# Two beams, four pixels: write time and data rate of a raster writer

**Lecturer:** Take two electron beams and a square of four pixels. Beam 1 writes the upper row and beam 2 the lower row. Both expose the left column in step 1 and the right column in step 2. The premises are these:

- The pixels are square cells of pitch $p$. They tile the area without overlap, and each is visited once.
- Both beams carry the same current $i$, so the all-on current is $I=2i$. Currents and doses are counted as positive magnitudes.
- Each pixel has a gray level $g$ written with $b=4$ bits, so $g=0,1,\dots,15$. Level 15 gives the full dose $D$, a charge per area.
- A fixed clock gives every step the same dwell time $\tau$, whatever the levels are. Moving from one column to the next takes no time.

The pitch is 10 nm. I assume a full dose of 1 C/m² and a beam current of 5 × 10⁻¹² A. These two are parameters of the model.

**Student:** What fixes $\tau$?

**Lecturer:** The brightest pixel that the writer must be able to make. A full pixel needs the charge $Dp^2$, and one beam supplies $i\tau$ if it stays on for the whole dwell. Hence

$$\tau=\frac{Dp^2}{i}.$$

With our numbers the charge is 1.00 × 10⁻¹⁶ C and the dwell is 2.00 × 10⁻⁵ s.

**Student:** There are sixteen levels. Should the dwell then be cut into sixteen equal slots?

**Lecturer:** Count the slots during which the beam is on. Level 0 uses none and level 15 uses fifteen. With sixteen slots in the dwell, the highest level would leave one slot dark and deliver $15D/16$. To reach $D$ we need fifteen slots, each of length

$$s=\frac{\tau}{2^b-1}=\frac{\tau}{15},$$

which is 1.33 × 10⁻⁶ s here.

**Student:** How do four bits control fifteen slots?

**Lecturer:** Let each bit hold the beam on or off for a window of its own length. Write the level as $g=c_0+2c_1+4c_2+8c_3$, with each $c_k$ equal to 0 or 1. Bit $c_k$ controls a window of $2^k$ slots. The windows fill the dwell, because $1+2+4+8=15$. The charge that lands in the pixel is

$$q=i\,s\sum_{k=0}^{3}2^k c_k=i\,s\,g=\frac{g}{15}\,Dp^2 .$$

Take $g=10$, so that $c_1=c_3=1$ and $c_0=c_2=0$. The beam is on from slot boundary 1 to 3 and from 7 to 15. That makes $2+8=10$ slots, as required.

## Solving the model

**Student:** Now give me the write time of the square.

**Lecturer:** There are two steps, so

$$T=2\tau=\frac{2Dp^2}{i}=\frac{4Dp^2}{2i}=\frac{D}{I}\,(4p^2).$$

The factor $4p^2$ is the area of the square. The exposure time per area is therefore $D/I$.

The data are just as easy to count. Four pixels with four bits each make 16 bits. Divide by the exposure time:

$$\mathcal R=\frac{4b}{T}=\frac{4b}{4p^2D/I}=\frac{bI}{Dp^2}.$$

The two-beam model gives $T=$ 4.00 × 10⁻⁵ s and $\mathcal R=$ 4.00 × 10⁵ bit/s.

**Student:** I don't see the pattern in either formula. Surely a blank square needs less of something?

**Lecturer:** It needs less charge. Compare three patterns. Each pair lists the levels of beam 1 and beam 2 in that step.

| Step 1 | Step 2 | Landed charge (C) | Exposure time (s) | Bits | Rate (bit/s) |
|---|---|---|---|---|---|
| (0, 0) | (0, 0) | 0 | 4.00 × 10⁻⁵ | 16 | 4.00 × 10⁵ |
| (10, 3) | (0, 15) | 1.87 × 10⁻¹⁶ | 4.00 × 10⁻⁵ | 16 | 4.00 × 10⁵ |
| (15, 15) | (15, 15) | 4.00 × 10⁻¹⁶ | 4.00 × 10⁻⁵ | 16 | 4.00 × 10⁵ |

The current that reaches the target, averaged over the exposure, is $I\bar g/15$, where $\bar g$ is the mean level of the pattern. The formulas contain the all-on current $I$ instead. If you put the landed current into $D/I$, the blank square would get an infinite write time, while the clock finishes it in $2\tau$.

## Why the blank pixels still cost bits

**Student:** I can describe the blank square with one word. Why send 16 bits for it?

**Lecturer:** Because "uncompressed" means here that every pixel has a code of fixed length $b$. Level 0 is sent as four zeros, which take as many bits as the four ones of level 15.

**Student:** Could a cleverer code of fixed length for the whole square do with fewer bits?

**Lecturer:** Count the patterns. Each of four pixels has 16 levels, so there are $16^4=2^{16}$ patterns, that is 65536. A string of $L$ bits has $2^L$ values. If every pattern is to have its own string, then $2^L\ge 2^{16}$, and so $L\ge16$. The plain list of levels reaches this bound.

The same count for $n$ pixels gives $L\ge bn$. A code of variable length can give the blank square a shorter string, but then the number of bits depends on the pattern, and the premise of an uncompressed stream is gone.

**Student:** The beam can be switched at the slot boundaries. Shouldn't I count fifteen bits per pixel instead of four?

**Lecturer:** That depends on where you count. If you send one on-off bit for each slot, the stream carries $15/\tau$ bits per time and beam. If you send the level, it carries $4/\tau$. The formula's $b$ is the number of bits per pixel that you send, so it is 4 for the coded level and 15 for the slot-by-slot stream. The second stream is larger by the factor $15/4$.

**Student:** Even with the coded level, bit $c_0$ lasts for one slot and bit $c_3$ for eight. The bits are not used at an even pace.

**Lecturer:** Right, so give each beam a register that holds the four bits of the next pixel. While one column is exposed, the bits of the next column arrive at a constant pace. Each beam receives 4 bits per dwell, and two beams receive 8 bits per dwell:

$$\frac{2b}{\tau}=\frac{2bi}{Dp^2}=\frac{bI}{Dp^2}.$$

The first column has to be loaded before its exposure starts. The transfer therefore runs one dwell ahead of the exposure. It also lasts $2\tau$, so its rate is the $\mathcal R$ found above. From the first bit to the last electron, $3\tau$ pass, of which $2\tau$ are exposure.

## Can the clock skip ahead?

**Student:** I would change the clock. Let both beams move on as soon as the brighter of the two pixels is finished.

**Lecturer:** That is a different machine, and our model can tell you what it gains. Suppose beam 1 has level $g_1$ and beam 2 has level $g_2$. Arrange the on-slots first, so that the step can end after $\max(g_1,g_2)$ slots. Now the time depends on the pattern.

Let the levels be independent and equally likely from 0 to 15. For $N$ beams, the probability that no level exceeds $m$ is $[(m+1)/16]^N$. The mean of the highest level is the sum of the probabilities that it exceeds $m$, for $m=0$ to 14:

$$\langle g_{\max}\rangle=\sum_{m=0}^{14}\left[1-\left(\frac{m+1}{16}\right)^N\right]
=15-\sum_{j=1}^{15}\left(\frac{j}{16}\right)^N .$$

The mean step time, as a fraction of $\tau$, is this divided by 15:

$$f_N=1-\frac1{15}\sum_{j=1}^{15}\left(\frac{j}{16}\right)^N .$$

For two beams $f_2=$ 0.677.

**Student:** So I do save time.

**Lecturer:** With two beams, yes. But each term in the sum is at most $(15/16)^N$, so the saved fraction obeys

$$1-f_N\le\left(\frac{15}{16}\right)^N ,$$

and this goes to zero as $N$ grows. With many independent beams, some pixel in nearly every step is at full level, and the others wait for it.

The plot below shows the mean step time $f_N$ and its lower bound against the number of beams, for four-bit levels that are independent and equally likely; only whole values of $N$ have a meaning. At ten beams $f_N$ is already 0.933, and with more beams it closes in on the fixed clock.

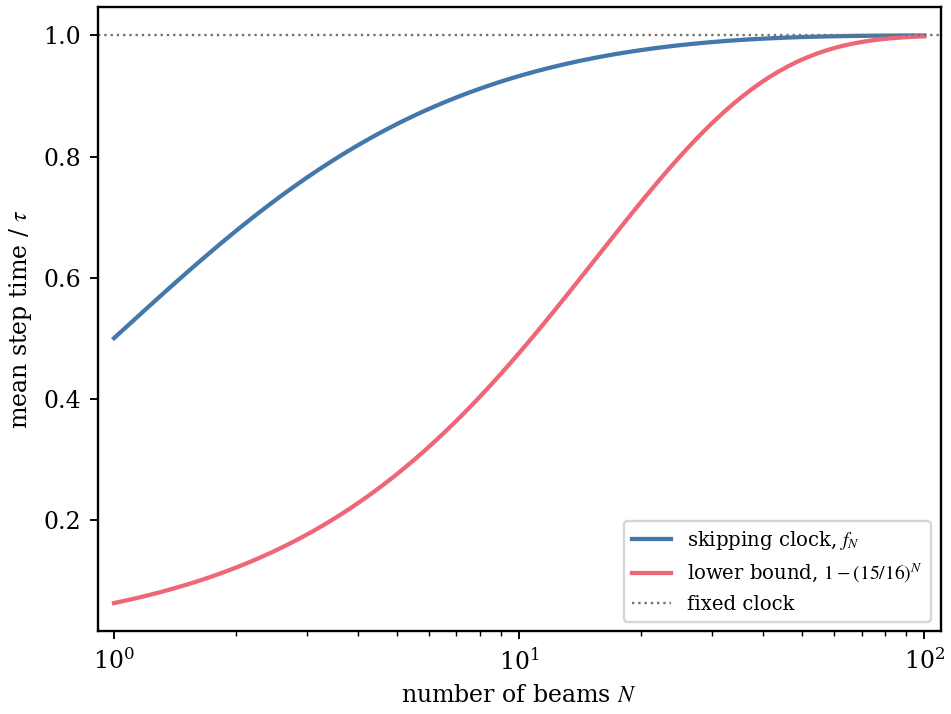

There is also a price in data. If the highest level in a step is 1, the step lasts one slot. With the one-pixel register, the bits of the next step must arrive within that slot, at 15 times the rate of the fixed clock. An all-blank step would leave no time at all for them. The fixed clock avoids both effects by its premise.

## From two beams to many

**Student:** Your square is tiny. How do I know that the formula survives in a real layout with many beams?

**Lecturer:** Repeat the count with $N$ equal beams and $M$ steps. The all-on current is $I=Ni$. Each step covers $N$ pixels, so the area is $A=NMp^2$. Then

$$T=M\tau=\frac{MDp^2}{i}=\frac{NMp^2\,D}{Ni}=\frac{DA}{I}.$$

There are $NM$ pixels and $bNM$ bits. Therefore

$$\mathcal R=\frac{bNM}{M\tau}=\frac{bN}{\tau}=\frac{bNi}{Dp^2}=\frac{bI}{Dp^2}.$$

Our square is the case $N=M=2$. Nothing was approximated on the way from the small model to the general statement. The premises are the same, and so are the two formulas.

**Student:** Put in numbers for a mask writer.

**Lecturer:** Keep the pitch, the bits, the dose and the current per beam. Assume 2 × 10⁵ beams and a square field with a side of 0.1 m. The all-on current is 1.00 × 10⁻⁶ A. The field takes 5.00 × 10⁸ steps.

| Quantity | Two beams, counted | Two beams, formula | Scaled writer, counted | Scaled writer, formula |
|---|---|---|---|---|
| Exposure time (s) | 4.00 × 10⁻⁵ | 4.00 × 10⁻⁵ | 10000 | 10000 |
| Data rate (bit/s) | 4.00 × 10⁵ | 4.00 × 10⁵ | 4.00 × 10¹⁰ | 4.00 × 10¹⁰ |

"Counted" means steps times dwell for the time, and bits per dwell for the rate. "Formula" means $DA/I$ and $bI/(Dp^2)$.

**Student:** The rate went up with the number of beams. Does each beam need a faster line?

**Lecturer:** No. The rate per beam is $b/\tau$, which is 2.00 × 10⁵ bit/s in both machines. It contains the current per beam and not the number of beams. The total rate grows in proportion to $N$ because there are more lines.

## Turning the knobs

**Student:** Suppose I halve the pitch and keep $I$ and $D$. There are four times as many pixels, so does the mask take four times as long?

**Lecturer:** Each pixel then has a quarter of the area and needs a quarter of the charge. At the same beam current its dwell is a quarter as long. The two factors cancel in the exposure time, which stays $DA/I$. The data rate grows fourfold, because four times as many bits pass in the same time.

Multiply the two results to see what is being traded:

$$\mathcal R\,T=\frac{bI}{Dp^2}\,\frac{DA}{I}=\frac{bA}{p^2}.$$

This is the number of bits in the uncompressed layout. It contains neither current nor dose. For the scaled writer it is 4.00 × 10¹⁴ bits. Doubling the current halves the time and doubles the rate. Doubling the dose does the reverse.

**Student:** And if a proximity correction asks for more than $D$ in some pixels?

**Lecturer:** Then $D$ was not the full dose. In these formulas $D$ is the dose of level 15, the ceiling for every pixel. If the ceiling is raised, the dwell and the exposure time grow in the same proportion, and the data rate falls in that proportion. If the correction stays below the ceiling, it changes the levels and leaves the time and the rate alone.

## Breaking the premises on purpose

**Student:** You let the beams jump to the next column in no time. Let me charge you for the jump.

**Lecturer:** Add an idle time $t_0$ to each step, with all beams off. In the general count

$$\frac{T}{A}=\frac{M(\tau+t_0)}{NMp^2}=\frac DI+\frac{t_0}{Np^2}.$$

The mean data rate over the whole write becomes

$$\mathcal R_{\text{mean}}=\frac{bN}{\tau+t_0}=\frac{bI}{Dp^2}\,\frac{\tau}{\tau+t_0}.$$

For an assumed idle time of 5 × 10⁻⁶ s, the two-beam square takes 5.00 × 10⁻⁵ s, and its mean rate is 3.20 × 10⁵ bit/s. The pattern is still absent. What has changed is that $D/I$ now counts the exposure and leaves out the idle time.

**Student:** One more. Make the beams unequal but keep their sum.

**Lecturer:** Let the currents be $(1-\delta)i$ and $(1+\delta)i$, with $0\le\delta<1$. The sum is still $I=2i$. Under a common clock, the weaker beam must be able to deliver $Dp^2$, so the dwell has to be

$$\tau_\delta=\frac{Dp^2}{(1-\delta)i},\qquad \frac TA=\frac{2\tau_\delta}{4p^2}=\frac{D}{(1-\delta)I}.$$

Assume $\delta=$ 0.2. The dwell grows to 2.50 × 10⁻⁵ s. The stronger beam would overexpose at level 15. Its level for the dose $D$ is

$$15\,\frac{1-\delta}{1+\delta}=10 .$$

At this level it is off for a third of the slots, and the charge it could deliver in them is not used. So the exposure time per area equals $D/I$ when the beams are equal, and it is longer when they are not. The data rate falls by the factor $1-\delta$, since the same 8 bits per step now have a longer dwell.

**Student:** Then let me state the result with its premises. For equal beams on a fixed clock, with no idle time, with cells that tile the area and with a fixed code of $b$ bits per pixel,

$$\frac TA=\frac DI,\qquad \mathcal R=\frac{bI}{Dp^2},$$

where $I$ is the current with all beams on and $D$ is the dose of the highest level.

**Lecturer:** And the levels of the individual pixels appear in neither formula, because they decide when a beam is on within a dwell, while the clock decides how long the dwell lasts.